\section*{Question}

\textbf{What is the mean lifetime of photoacid in a film whose substrate neutralises it?}

I am modelling the post-exposure bake of a resist film for 193 nm lithography, 100 nm thick, on silicon oxynitride. In my model the acid starts out uniform, diffuses with coefficient $D$, cannot leave through the top, and is neutralised at the oxynitride with a surface velocity $s$. From the thickness $H$ I can form two times, $H/s$ and $H^2/D$. How do they combine into the mean lifetime of an acid molecule, and which of them is in control? Can I simply take the decay time of the slowest diffusion mode as that lifetime?

\section*{Answer}

The two times add, with a factor $1/3$ on the second: the mean lifetime is $H/s+H^2/(3D)$. The interface controls it when $sH/D\ll 3$, and diffusion controls it when $sH/D\gg 3$. The decay time of the slowest mode is longer than the mean lifetime. Here is the derivation.

\subsection*{Premises}

Let $z$ be the height above the substrate, so that the film occupies $0\le z\le H$, and let $c(z,t)$ be the number of acid molecules per unit volume.

\begin{enumerate}
\item The film is laterally uniform and has a fixed thickness. At $t=0$ the concentration has the same value $c_0$ at every height.
\item The upward flux obeys Fick's law, $J=-D\,\partial c/\partial z$, with constant $D>0$. For $t>0$ acid is neither created nor destroyed inside the film; in particular, there is no dissolved quencher.
\item No acid crosses the top surface.
\item The substrate removes acid irreversibly at the rate $s\,c(0,t)$ per unit area. The velocity $s>0$ is constant, so the surface does not saturate.
\end{enumerate}

Conservation of acid, $\partial c/\partial t=-\partial J/\partial z$, turns the first two premises into
\begin{equation}\label{eq:diffusion}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad c(z,0)=c_0 .
\end{equation}
The third premise means $J(H,t)=0$. The flux into the substrate points downward, so the fourth means $-J(0,t)=s\,c(0,t)$. The boundary conditions are therefore
\begin{equation}\label{eq:bc}
\left.\frac{\partial c}{\partial z}\right|_{z=H}=0,\qquad
D\left.\frac{\partial c}{\partial z}\right|_{z=0}=s\,c(0,t).
\end{equation}

\subsection*{Step 1: define the mean lifetime}

Write $\langle f\rangle=H^{-1}\int_0^H f\,dz$ for an average over the thickness. The fraction of the acid surviving at time $t$ is $S(t)=\langle c\rangle/c_0$. Averaging \eqref{eq:diffusion} and inserting \eqref{eq:bc} gives
\begin{equation}\label{eq:balance}
\frac{dS}{dt}=\frac{D}{c_0H}\left[\frac{\partial c}{\partial z}\right]_0^H=-\frac{s}{H}\,\frac{c(0,t)}{c_0}.
\end{equation}
The fraction lost between $t$ and $t+dt$ is $-(dS/dt)\,dt$, so $-dS/dt$ is the probability density of lifetimes. Integration by parts gives its mean,
\begin{equation}\label{eq:mean}
\tau=-\int_0^\infty t\,\frac{dS}{dt}\,dt=\int_0^\infty S(t)\,dt ,
\end{equation}
provided that $tS(t)\to0$ as $t\to\infty$. The next step proves this condition.

\subsection*{Step 2: expand in decaying modes}

A solution of the form $\phi(z)e^{-\lambda t}$ requires $-D\phi''=\lambda\phi$, with $\phi$ obeying \eqref{eq:bc}. This is a regular Sturm--Liouville problem, so its eigenvalues are real and its eigenfunctions are orthogonal and complete. Multiplying by $\phi$ and integrating by parts yields
\begin{equation}
\lambda\int_0^H\phi^2\,dz=D\int_0^H(\phi')^2\,dz+s\,\phi(0)^2 .
\end{equation}
For the right side to vanish, $\phi$ would have to be constant and zero at the substrate, hence zero everywhere. Every eigenvalue is therefore positive, and the condition at the top selects cosines. With $\tau_n=1/\lambda_n$,
\begin{equation}\label{eq:modes}
\phi_n(z)=\cos\!\left[x_n\left(1-\frac{z}{H}\right)\right],\qquad \tau_n=\frac{H^2}{Dx_n^2}.
\end{equation}
The condition at the substrate becomes $(Dx_n/H)\sin x_n=s\cos x_n$, or
\begin{equation}\label{eq:roots}
x_n\tan x_n=B,\qquad B\equiv\frac{sH}{D}.
\end{equation}
The function $x\tan x$ rises from zero to infinity on each interval $(n-1)\pi<x<(n-\tfrac12)\pi$ and is negative between these intervals. There is thus one root in each, for $n=1,2,\dots$, and $\tau_1>\tau_2>\cdots$.

Equation \eqref{eq:roots} implies $\sin^2x_n=B^2/(x_n^2+B^2)$ and $\sin x_n\cos x_n=Bx_n/(x_n^2+B^2)$. The averages needed for the expansion are then
\begin{equation}\label{eq:averages}
\langle\phi_n\rangle=\frac{\sin x_n}{x_n},\qquad
\langle\phi_n^2\rangle=\frac12+\frac{\sin x_n\cos x_n}{2x_n}=\frac{x_n^2+B^2+B}{2(x_n^2+B^2)}.
\end{equation}
Orthogonality fixes the coefficients of the uniform initial state:
\begin{equation}\label{eq:series}
\frac{c(z,t)}{c_0}=\sum_{n=1}^\infty a_n\phi_n(z)\,e^{-t/\tau_n},\qquad a_n=\frac{\langle\phi_n\rangle}{\langle\phi_n^2\rangle}.
\end{equation}
Since $|\sin x_n|\le B/x_n$ and $\langle\phi_n^2\rangle\ge\tfrac12$, we have $|a_n|\le2B/x_n^2$. Together with $x_n>(n-1)\pi$, this makes the series absolutely and uniformly convergent for $t\ge0$. Averaging it term by term gives
\begin{equation}\label{eq:survival}
S(t)=\sum_{n=1}^\infty w_n e^{-t/\tau_n},\qquad
w_n=\frac{\langle\phi_n\rangle^2}{\langle\phi_n^2\rangle}=\frac{2B^2}{x_n^2\,(x_n^2+B^2+B)}.
\end{equation}
The weights are positive and add up to $S(0)=1$. Hence $0<S(t)\le e^{-t/\tau_1}$, which proves the condition used in \eqref{eq:mean} and gives
\begin{equation}\label{eq:modesum}
\tau=\sum_{n=1}^\infty w_n\tau_n .
\end{equation}

\subsection*{Step 3: integrate over time first}

The sum \eqref{eq:modesum} can be found without solving for any root. Define the time-integrated concentration, normalised so that it has the dimension of time:
\begin{equation}\label{eq:udef}
u(z)=\frac{1}{c_0}\int_0^\infty c(z,t)\,dt=\sum_{n=1}^\infty a_n\tau_n\phi_n(z).
\end{equation}
By \eqref{eq:mean}, $\tau=\langle u\rangle$. The terms of this series are bounded by a constant times $x_n^{-4}$, and each derivative brings a factor $x_n/H$, so it may be differentiated twice term by term. Because $D\tau_n\phi_n''=-\phi_n$, we obtain $Du''=-\sum_n a_n\phi_n$, and this last sum equals $1$ by the initial condition. Each $\phi_n$ obeys \eqref{eq:bc}, so $u$ does too:
\begin{equation}\label{eq:uproblem}
Du''=-1,\qquad u'(H)=0,\qquad Du'(0)=s\,u(0).
\end{equation}

Integrating the differential equation from $z$ to $H$ and using the top condition gives
\begin{equation}\label{eq:flux}
Du'(z)=H-z .
\end{equation}
Multiplied by $c_0$, this says that the net amount of acid that ever passes downward through the height $z$, per unit area, equals the amount that started above it. At $z=0$ the substrate condition turns \eqref{eq:flux} into $s\,u(0)=H$, so $u(0)=H/s$ whatever the value of $D$. A second integration, starting from this value, gives
\begin{equation}\label{eq:profile}
u(z)=\frac{H}{s}+\frac{1}{D}\left(Hz-\frac{z^2}{2}\right).
\end{equation}

\subsection*{Step 4: average over the film}

The thickness average of \eqref{eq:profile} is
\begin{equation}
\langle u\rangle=\frac{H}{s}+\frac{1}{DH}\left(\frac{H^3}{2}-\frac{H^3}{6}\right),
\end{equation}
so that, under the four premises and for any positive $H$, $s$ and $D$,
\begin{equation}\label{eq:result}
\boxed{\;\tau=\frac{H}{s}+\frac{H^2}{3D}=\frac{H}{s}\left(1+\frac{B}{3}\right)\;}
\end{equation}

\subsection*{Which term is in control?}

The diffusive term is $B/3$ times the interfacial term. The two are equal at $B=3$, that is, at the thickness
\begin{equation}\label{eq:crossover}
H_*=\frac{3D}{s}.
\end{equation}
The sensitivity of the lifetime to each rate parameter equals the share of the corresponding term in \eqref{eq:result}:
\begin{equation}\label{eq:shares}
-\frac{\partial\ln\tau}{\partial\ln s}=\frac{3}{3+B},\qquad
-\frac{\partial\ln\tau}{\partial\ln D}=\frac{B}{3+B}.
\end{equation}
The same number $B$ sets the depletion near the substrate, since \eqref{eq:profile} gives
\begin{equation}\label{eq:depletion}
\frac{u(0)}{u(H)}=\frac{1}{1+B/2}.
\end{equation}

\textbf{Interfacial control} holds for $H\ll H_*$. The profile $u(z)$ is then nearly flat, and $\tau\simeq H/s$ grows linearly with thickness. The share of this term in the lifetime differs from unity by $B/(3+B)$.

\textbf{Diffusive control} holds for $H\gg H_*$. The time-integrated concentration at the substrate is then a small fraction of that at the top, and $\tau\simeq H^2/(3D)$ grows quadratically with thickness. Since $H/s$ is positive, no increase in surface reactivity can bring the lifetime below $H^2/(3D)$.

\subsection*{Why the slowest mode gives a different time}

Equation \eqref{eq:modesum} is an average of the $\tau_n$ with positive weights, so $\tau<\tau_1$.

As $B\to0$ at fixed $H$ and $s$, \eqref{eq:roots} gives $x_1^2/B\to1$. Then $\tau_1\to H/s$ and $w_1\to1$, the survival curve tends to $e^{-st/H}$, and the two times merge.

As $B\to\infty$ at fixed $H$ and $D$, the roots tend to $(n-\tfrac12)\pi$ and the weights to $8/[(2n-1)^2\pi^2]$. The slowest time tends to $4H^2/(\pi^2D)$, whereas the limiting terms of \eqref{eq:modesum} add up to
\begin{equation}
\frac{32H^2}{\pi^4D}\sum_{n=1}^\infty\frac{1}{(2n-1)^4}=\frac{32H^2}{\pi^4D}\cdot\frac{\pi^4}{96}=\frac{H^2}{3D},
\end{equation}
in agreement with \eqref{eq:result}. In this limit the slowest mode overestimates the mean lifetime by the factor $12/\pi^2$, or 1.22.

The mean lifetime also does not fix the loss during a finite bake. By \eqref{eq:balance} the initial loss rate is $s/H$, which exceeds $1/\tau$ by the factor $1+B/3$. At early times, therefore, more acid is lost than $e^{-t/\tau}$ predicts, and the surviving fraction has to be taken from \eqref{eq:survival}.

\subsection*{Numerical illustration}

Take your film, with $H$ = 100 nm, and a bake lasting $t_b$ = 60 s. Assume a diffusion coefficient $D$ = 10 nm$^2$/s and a surface velocity $s$ = 0.5 nm/s at the oxynitride. Both are assumed parameters of the model, so the results below belong to the model and are not measured properties of a resist or of silicon oxynitride.

These values give $B$ = 5.0 and a crossover thickness $H_*$ = 60 nm. The interfacial term is 200 s and the diffusive term is 333 s, so the mean lifetime is $\tau$ = 533 s. By \eqref{eq:depletion}, the time-integrated concentration at the substrate is 0.286 times that at the top.

The thickness $H$ is varied in the figure at fixed $D$ = 10 nm$^2$/s and $s$ = 0.5 nm/s, to show the mean lifetime, its two terms and the decay time of the slowest mode. The lifetime follows $H/s$ in thin films and approaches $H^2/(3D)$ in thick ones, and the two terms cross at $H_*$ = 60 nm. The slowest decay time $\tau_1$ merges with $\tau$ in thin films and lies visibly above it in thick ones, by a factor that tends to 1.22.

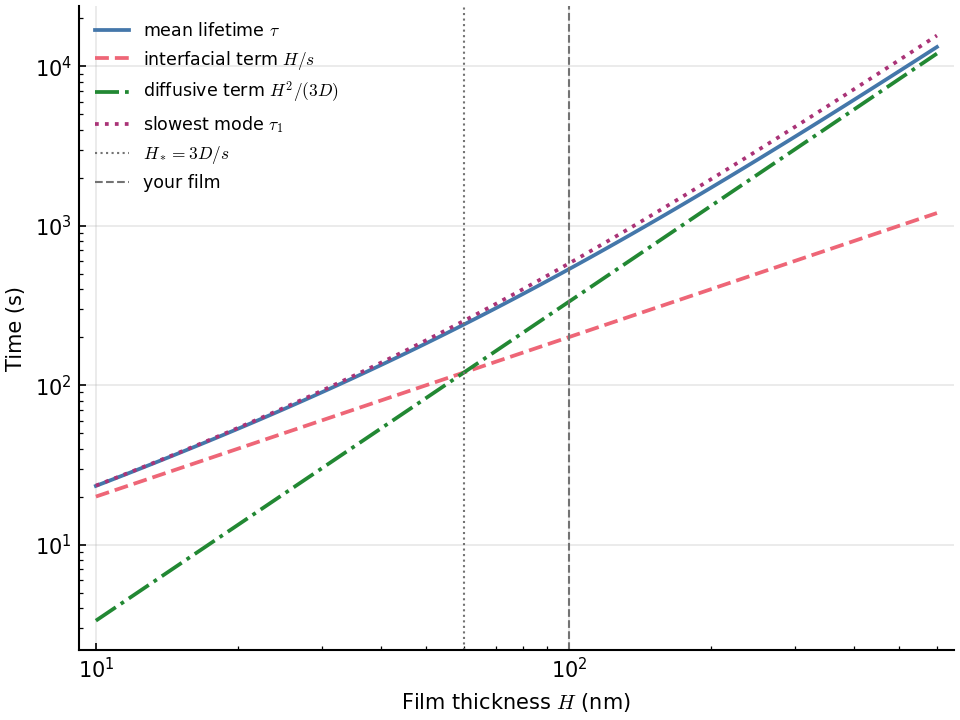

Solving \eqref{eq:roots} for the first four modes gives:

\begin{center}
\begin{tabular}{cccc}
$n$ & $x_n$ & $w_n$ & $\tau_n$ (s)\\
\hline
1 & 1.3138 & 0.9130 & 579.3\\
2 & 4.0336 & 0.0664 & 61.5\\
3 & 6.9096 & 0.0135 & 20.9\\
4 & 9.8928 & 0.0040 & 10.2
\end{tabular}
\end{center}

These four terms of \eqref{eq:modesum} add up to 533.32 s, against 533.33 s from \eqref{eq:result}. The slowest decay time exceeds the mean lifetime by 8.6\,\%.

The same four modes in \eqref{eq:survival} show that 15.1\,\% of the acid is neutralised during the bake. The omitted modes contribute less than $(1-w_1-w_2-w_3-w_4)\,e^{-t_b/\tau_4}$ to $S(t_b)$, a bound of 8.8 parts per million. A single exponential with the mean lifetime would give the smaller loss of 10.6\,\%.

The film is thicker than $H_*$ and so lies on the diffusive side of the crossover: diffusion accounts for 62.5\,\% of the mean lifetime of 533 s, and the surface reaction for the remaining 37.5\,\%.